Suppose a donor pair in unstrained silicon must keep at least 70% of its envelope exchange $J_{\mathrm{env}}$ (the value with every valley phase factor set to one), even if one donor lands one lattice site off along the pair axis. The valley phase advances by $0.85\times360^\circ=306^\circ$ per 5.43 Å step along 100, equivalent to $-54^\circ$, but by $153^\circ$ per 3.84 Å step along 110. Only the dots in the figure are available to a donor.

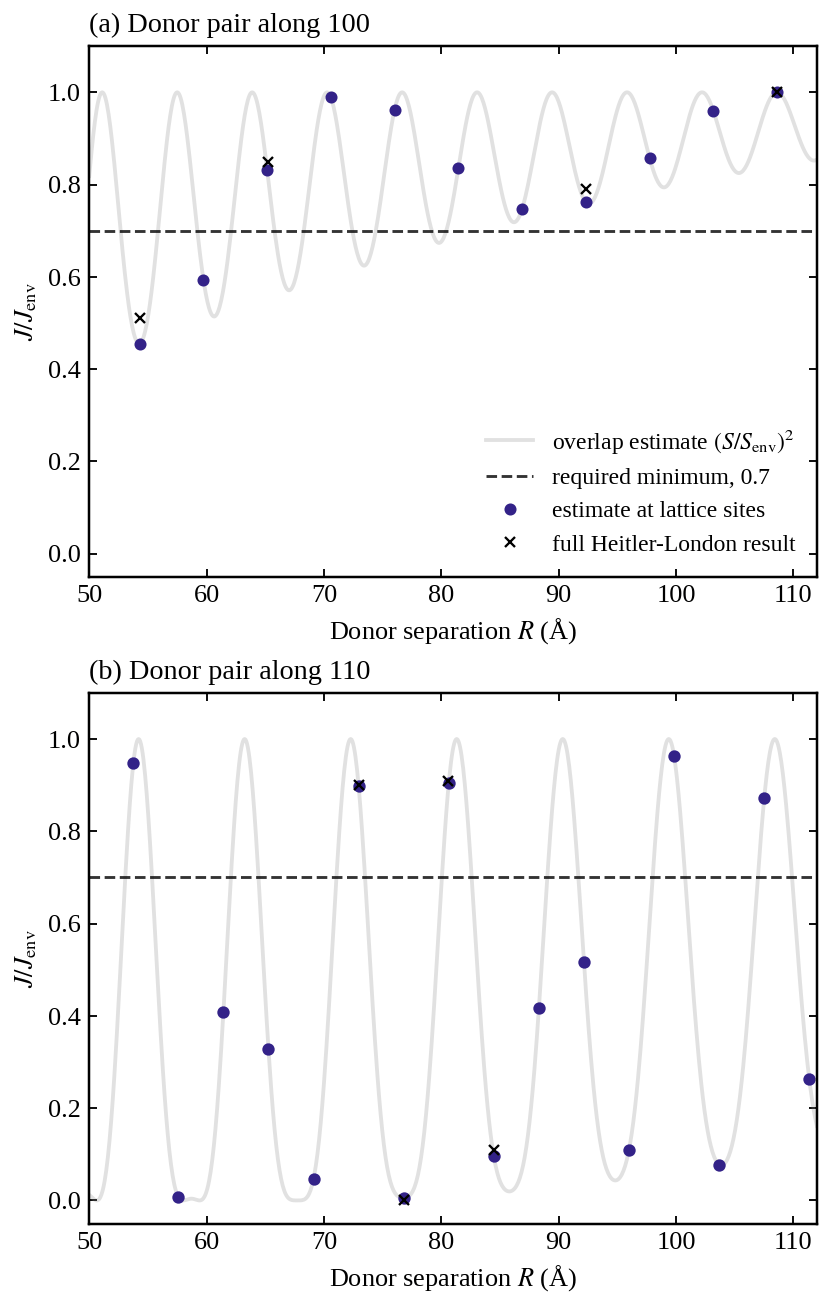

The specification therefore asks for three consecutive dots above the dashed line. Panel (b) never offers even two. In panel (a), find the first dot that clears the line together with both its neighbours. That is the design separation: $J$ itself falls at each step from 54 to 109 Å, so any later choice gives up exchange. The grey curve still dips below the line near 80 Å, but no site samples that trough. Tolerance to a two-site error costs just one further step outwards.

The crosses, from the full Heitler-London calculation, support the estimate where both are drawn. The choice rests on valley minima at $0.85(2\pi/a_{\mathrm{Si}})$, with $a_{\mathrm{Si}}$ the cubic lattice constant, and covers axial errors only: a sideways displacement can bring the cancellation back.